# Why does the hydrodynamic $\beta^2$ of a metal depend on frequency?

**Question.** I describe the longitudinal response of a copper line at microwave frequencies and room temperature with

$$\varepsilon(q,\omega)=1-\frac{\omega_p^2}{\omega(\omega+i\gamma)-\beta^2q^2}.$$

Some derivations give $\beta^2=v_F^2/3$, others $\beta^2=\tfrac35v_F^2$. Halevi's formula

$$\beta^2(\omega)=v_F^2\,\frac{\tfrac35\omega+\tfrac i3\gamma}{\omega+i\gamma}$$

joins the two. How does it follow from the number-conserving relaxation-time (Mermin) dielectric function, and which value applies to my case?

---

## Answer

The short route is to expand the *inverse* of the density response. In the Mermin theory this inverse is a weighted sum of two terms: a dynamic one, which carries $\tfrac35v_F^2$, and a static one, which carries $\tfrac13v_F^2$. The weights are $\omega/(\omega+i\gamma)$ and $i\gamma/(\omega+i\gamma)$.

### Premises and conventions

1. The electrons have energy $E_k=\hbar^2k^2/2m$, spin degeneracy 2 and mean density $n$, on a uniform neutralising background.
2. They respond independently to the total potential energy $V e^{i(\mathbf q\cdot\mathbf r-\omega t)}$, external plus induced (random-phase approximation). Units are SI, $\omega>0$, and $\Omega\equiv\omega+i\gamma$.
3. Collisions relax the one-electron density matrix at a constant rate $\gamma>0$ towards a local equilibrium that has the same density as the actual state.
4. The unperturbed occupation $f_k$ is the filled Fermi sphere of radius $k_F$, with $v_F=\hbar k_F/m$ and $E_F=mv_F^2/2$. Step 7 replaces it by a thermal occupation.

Let $\delta n$ be the amplitude of the density change and $\chi=\delta n/V$. The induced potential energy is $e^2\delta n/(\varepsilon_0q^2)$, so the external part is $V-e^2\delta n/(\varepsilon_0q^2)$. Since $\varepsilon$ is the ratio of external to total potential,

$$\varepsilon=1-\frac{e^2}{\varepsilon_0q^2}\,\chi .\tag{1}$$

### Step 1: the relaxing density matrix

The equation of motion is

$$i\hbar\,\partial_t\rho=[H,\rho]-i\hbar\gamma(\rho-\rho_{\rm loc}).$$

Write $\delta\rho_k=\langle\mathbf k+\mathbf q|\delta\rho|\mathbf k\rangle$, and abbreviate

$$\Delta=E_{\mathbf k+\mathbf q}-E_{\mathbf k},\qquad F=f_{\mathbf k}-f_{\mathbf k+\mathbf q}.$$

To first order the commutator contributes $\Delta\,\delta\rho_k+FV$, hence

$$(\hbar\Omega-\Delta)\,\delta\rho_k=FV+i\hbar\gamma\,\delta\rho_{{\rm loc},k}.\tag{2}$$

The local equilibrium is $f(H_0-\delta\mu(\mathbf r))$, where $\delta\mu$ is the shift of the chemical potential measured from the local band bottom. This operator commutes with $H_0-\delta\mu$. The first-order part of that statement is $\Delta\,\delta\rho_{{\rm loc},k}-F\delta\mu=0$, so

$$\delta\rho_{{\rm loc},k}=\frac{F}{\Delta}\,\delta\mu .\tag{3}$$

Insert (3) into (2), divide by $\hbar\Omega-\Delta$, and use

$$\frac1{\Delta(\hbar\Omega-\Delta)}=\frac1{\hbar\Omega}\left(\frac1\Delta+\frac1{\hbar\Omega-\Delta}\right).$$

With the collisionless response function

$$P(\Omega)=2\int\!\frac{d^3k}{(2\pi)^3}\,\frac{F}{\hbar\Omega-\Delta},\qquad P(0)=-2\int\!\frac{d^3k}{(2\pi)^3}\,\frac F\Delta ,\tag{4}$$

the sum over $\mathbf k$ and spin gives

$$\delta n=P(\Omega)V+\frac{i\gamma}{\Omega}\,\delta\mu\,[P(\Omega)-P(0)].\tag{5}$$

### Step 2: conserve the number of electrons

By premise 3 the local equilibrium carries the density $\delta n$. Summing (3) gives $\delta n=-P(0)\,\delta\mu$. Eliminate $\delta\mu$ from (5):

$$\delta n\left[1-\frac{i\gamma}\Omega+\frac{i\gamma}\Omega\frac{P(\Omega)}{P(0)}\right]=P(\Omega)V .$$

Because $1-i\gamma/\Omega=\omega/\Omega$, division by $P(\Omega)\,\delta n$ yields

$$\boxed{\;\frac1\chi=\frac{\omega}{\Omega}\,\frac1{P(\Omega)}+\frac{i\gamma}{\Omega}\,\frac1{P(0)}\;}\tag{6}$$

This is the Mermin function. With the Lindhard dielectric function $\varepsilon_L=1-e^2P/(\varepsilon_0q^2)$, equations (1) and (6) become the familiar form

$$\varepsilon-1=\frac{(1+i\gamma/\omega)\,[\varepsilon_L(q,\Omega)-1]}{1+\dfrac{i\gamma}{\omega}\,\dfrac{\varepsilon_L(q,\Omega)-1}{\varepsilon_L(q,0)-1}} .$$

### Step 3: the dynamic term at small $q$

In the part of (4) that contains $f_{\mathbf k+\mathbf q}$, substitute $\mathbf k\to-\mathbf k-\mathbf q$. This turns $f_{\mathbf k+\mathbf q}$ into $f_{\mathbf k}$ and $\Delta$ into $-\Delta$. Let $\langle\cdot\rangle$ be the average over occupied states and $w=\hbar\Omega$. Then

$$P(\Omega)=n\left\langle\frac1{w-\Delta}-\frac1{w+\Delta}\right\rangle=n\left\langle\frac{2\Delta}{w^2-\Delta^2}\right\rangle .\tag{7}$$

The integrand obeys the identity

$$\frac{2\Delta}{w^2-\Delta^2}=\frac{2\Delta}{w^2}+\frac{2\Delta^3}{w^4}+\frac{2\Delta^5}{w^6}+\frac{2\Delta^7}{w^6(w^2-\Delta^2)} .\tag{8}$$

Take $z$ along $\mathbf q$ and put $t=k_z/k_F$. Then

$$\Delta=at+b,\qquad a=\hbar qv_F,\qquad b=\frac{\hbar^2q^2}{2m}.$$

A slice of the sphere at $t$ has an area proportional to $1-t^2$, so averages carry the normalised weight $\tfrac34(1-t^2)$ on $-1<t<1$. Odd powers of $t$ average to zero and $\langle t^2\rangle=\tfrac15$. Therefore

$$\langle\Delta\rangle=b,\qquad \langle\Delta^3\rangle=\tfrac35a^2b+b^3 .$$

The average $\langle\Delta^5\rangle$ starts with $5a^4b\langle t^4\rangle$, which is of order $q^6$. The last term of (8) is of order $q^7$ or smaller, since $|w^2-\Delta^2|\ge|{\rm Im}\,w^2|=2\hbar^2\omega\gamma>0$ for real $\Delta$. Collecting terms,

$$P(\Omega)=\frac{nq^2}{m\Omega^2}\left[1+\frac35\,\frac{q^2v_F^2}{\Omega^2}+O(q^4)\right].\tag{9}$$

The coefficient $\tfrac35$ is $3\langle v_z^2\rangle/v_F^2$: it comes from the velocity spread along $\mathbf q$ of electrons that have not collided.

### Step 4: the static term at small $q$

The same substitution in $P(0)$ gives $P(0)=-n\langle2/\Delta\rangle$, understood as a principal value. This is justified as follows. On the plane $k_z=-q/2$, where $\Delta=0$, the two occupations in $F$ are equal. A thin strip centred on this plane can therefore be cut out before the two parts are separated, and the substitution maps the strip onto itself.

With $x=q/2k_F$ one has $\Delta=\hbar qv_F(t+x)$ and $\hbar qv_F=2x\,mv_F^2$, so

$$P(0)=-\frac{3n}{mv_F^2}\,\frac1{4x}\,{\rm P}\!\!\int_{-1}^{1}\frac{1-t^2}{t+x}\,dt .$$

Split the integrand as

$$\frac{1-t^2}{t+x}=\frac{1-x^2}{t+x}-(t-x).$$

For $0<x<1$ the integral is then $(1-x^2)\ln\frac{1+x}{1-x}+2x$, and

$$P(0)=-\frac{3n}{mv_F^2}\left[\frac12+\frac{1-x^2}{4x}\ln\frac{1+x}{1-x}\right]=-\frac{3n}{mv_F^2}\left[1-\frac{x^2}3+O(x^4)\right].\tag{10}$$

The prefactor $3n/(mv_F^2)=3n/(2E_F)$ is $\partial n/\partial\mu$ of the Fermi gas. The static term thus contains the compressibility of a gas in local equilibrium.

### Step 5: add the two terms

The reciprocals of (9) and (10) are

$$\frac1{P(\Omega)}=\frac{m}{nq^2}\left[\Omega^2-\tfrac35q^2v_F^2+O(q^4)\right],\qquad \frac1{P(0)}=-\frac{m}{nq^2}\left[\tfrac13q^2v_F^2+O(q^4)\right].$$

Insert them into (6):

$$\frac1\chi=\frac{m}{nq^2}\left[\omega\Omega-q^2v_F^2\,\frac{\tfrac35\omega+\tfrac i3\gamma}{\Omega}+O(q^4)\right].\tag{11}$$

Drop the $O(q^4)$ term in the bracket and use (1) with $\omega_p^2=ne^2/(\varepsilon_0m)$:

$$\boxed{\;\varepsilon=1-\frac{\omega_p^2}{\omega(\omega+i\gamma)-\beta^2q^2},\qquad \beta^2=v_F^2\,\frac{\tfrac35\omega+\tfrac i3\gamma}{\omega+i\gamma}\;}\tag{12}$$

Expanding $\varepsilon$ itself to order $q^2$ gives

$$\varepsilon=1-\frac{\omega_p^2}{\omega\Omega}\left[1+\frac{\beta^2q^2}{\omega\Omega}\right]+O(q^4)$$

with the same $\beta^2$. That series needs $|\beta^2q^2|\ll|\omega\Omega|$. The form (12) needs less. For the filled sphere with $q\ll k_F$ and $qv_F\ll|\Omega|$, the averages $\langle\Delta^{2j+1}\rangle/w^{2j}$ are $b$ times terms of order $(qv_F/\Omega)^{2j}$. The truncations of both reciprocals are then controlled by $qv_F/|\Omega|$ and $q/k_F$, whatever the ratio of $\beta^2q^2$ to $\omega\Omega$. This matters at microwave frequencies, where $\omega$ can be small while $|\Omega|$ stays near $\gamma$.

### Step 6: why this is a hydrodynamic parameter, and its limits

Take a fluid with velocity amplitude $u$ along $\mathbf q$, friction rate $\gamma$ and a pressure force set by $\beta^2$:

$$-i\omega\,\delta n+inq\,u=0,\qquad m(\gamma-i\omega)u=-iqV-iq\,\frac{m\beta^2}{n}\,\delta n .$$

The first equation gives $u=\omega\,\delta n/(nq)$. Put into the second, it gives

$$\frac{V}{\delta n}=\frac m{nq^2}\left(\omega\Omega-\beta^2q^2\right),$$

which is (11) without its remainder. So $\beta^2$ is the stiffness that makes the linear fluid reproduce the Mermin response to this order.

Separating the constant part of (12) shows how the two textbook values are joined:

$$\frac{\beta^2}{v_F^2}=\frac13+\frac4{15}\,\frac{\omega}{\omega+i\gamma}
=\frac13+\frac4{15}\,\frac{\omega^2-i\omega\gamma}{\omega^2+\gamma^2}.\tag{13}$$

- For $\omega/\gamma\to0$, $\beta^2\to\tfrac13v_F^2$. Collisions restore local equilibrium within a small part of a period.
- For $\omega/\gamma\to\infty$, $\beta^2\to\tfrac35v_F^2$. The Fermi sphere is deformed along $\mathbf q$ and has no time to become round again.
- In between, $\beta^2$ is complex. Its imaginary part is negative and has its largest magnitude, $\tfrac2{15}v_F^2$, at $\omega=\gamma$.

The real part of $\beta^2/v_F^2$ climbs from near $\tfrac13$ to near $\tfrac35$ as $\omega/\gamma$ grows, whereas the imaginary part is small at both ends and dips below zero in between. Both are drawn from (13), in which $\omega/\gamma$ is the only parameter. The real part changes most steeply around $\omega=\gamma$, where the imaginary part has its minimum.

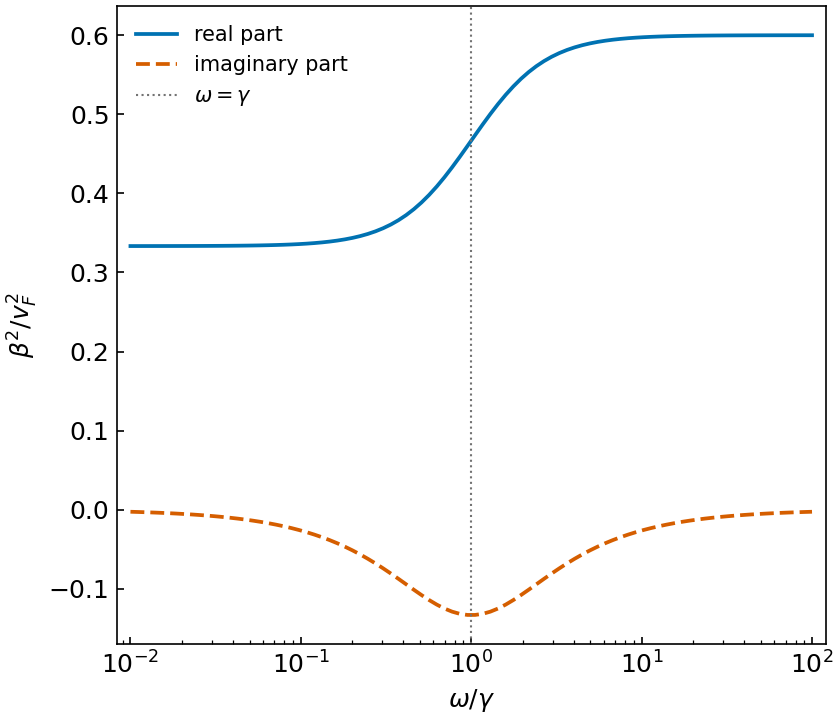

### Step 7: room temperature

Steps 1 and 2 hold for any occupation $f(E)$. For a thermal one, Step 3 yields $3\langle v_z^2\rangle$ in place of $\tfrac35v_F^2$. In Step 4, $F/\Delta\to-f'(E)$ as $q\to0$, so $P(0)\to-\partial n/\partial\mu$. Hence

$$\beta^2=\frac{3\langle v_z^2\rangle\,\omega+i\gamma\,\dfrac{n}{m\,\partial n/\partial\mu}}{\omega+i\gamma}.\tag{14}$$

Let $\tau=k_BT/E_F\ll1$ at fixed $n$, with $E_F$ still defined by the density. The Sommerfeld expansion gives

$$n\propto\mu^{3/2}\!\left[1+\tfrac{\pi^2}8\left(\tfrac{k_BT}\mu\right)^2\right],\qquad n\langle E\rangle\propto\tfrac35\mu^{5/2}\!\left[1+\tfrac{5\pi^2}8\left(\tfrac{k_BT}\mu\right)^2\right],$$

with a common prefactor, and $\mu=E_F(1-\pi^2\tau^2/12)$. With $3\langle v_z^2\rangle=2\langle E\rangle/m$ it follows, up to terms of order $\tau^4$, that

$$3\langle v_z^2\rangle=\tfrac35v_F^2\left(1+\tfrac{5\pi^2}{12}\tau^2\right),\qquad \frac n{m\,\partial n/\partial\mu}=\tfrac13v_F^2\left(1+\tfrac{\pi^2}{12}\tau^2\right).\tag{15}$$

### Numerical illustration: a model metal line at microwave frequency

Your copper line is represented here by a free-electron model metal, so the numbers below are the model's and not copper's. Its parameters are an assumed electron density of 8 × 10²² cm⁻³, an assumed collision rate $\gamma$ of 4 × 10¹³ s⁻¹, and the free-electron mass, also assumed. The conditions are a frequency $\omega/2\pi$ of 10¹⁰ s⁻¹, a temperature of 300 K, and a field that varies along the line with $q=1/\ell$, where $\ell$ is 1000 nm.

**Electron gas.** From $k_F=(3\pi^2n)^{1/3}$ the Fermi velocity is 1.54 × 10⁶ m/s and the Fermi energy 6.77 eV. The larger temperature correction in (15), $5\pi^2\tau^2/12$, is 6.0 × 10⁻⁵, so the ground-state values are used below.

**Stiffness.** The ratio $\omega/\gamma$ is 0.00157. By (13), $\beta^2/v_F^2$ differs from $\tfrac13$ by a real part of 6.58 × 10⁻⁷ and an imaginary part of −4.19 × 10⁻⁴. The value for this model line is therefore $v_F^2/3$ to within one part in a hundred, and the real part of $\beta^2$ is 7.94 × 10¹¹ m²/s².

**Range.** Here $qv_F/|\Omega|$ is 0.0386 and $q/k_F$ is 7.50 × 10⁻⁵, as (12) requires. Yet $|\beta^2q^2/(\omega\Omega)|$ is 0.316, so the $q$ dependence of $\varepsilon$ is substantial.

**Dielectric function.**

| Choice of $\beta^2$ | Re $\varepsilon$ | Im $\varepsilon$ |
|---|---|---|
| 0 (local Drude form) | −1.59 × 10⁵ | 1.01 × 10⁸ |
| Halevi, equation (12) | 2.90 × 10⁷ | 9.22 × 10⁷ |
| constant $\tfrac35v_F^2$ | 4.35 × 10⁷ | 7.67 × 10⁷ |

**Check without the expansion in $qv_F/\Omega$.** For $\hbar\to0$ at fixed $q$, $m$ and $v_F$, one has $F\to-f'(E)\,\hbar\mathbf q\cdot\mathbf v$ and $\Delta\to\hbar\mathbf q\cdot\mathbf v$. With $s=qv_F/\Omega$, the average over directions in (4) becomes

$$P(\Omega)=\frac{3n}{mv_F^2}\,\frac12\int_{-1}^1\frac{su}{1-su}\,du=\frac{3n}{mv_F^2}\left[\frac1{2s}\ln\frac{1+s}{1-s}-1\right],\qquad P(0)=-\frac{3n}{mv_F^2}.$$

Inserted whole into (6) and (1), these give a real part of 2.90 × 10⁷ and an imaginary part of 9.22 × 10⁷. Each agrees with the Halevi row to a relative difference below $10^{-5}$. The constant $\tfrac35v_F^2$ instead multiplies the real part by 1.50. For the model line at this frequency, the value to use is $\beta^2\simeq v_F^2/3$.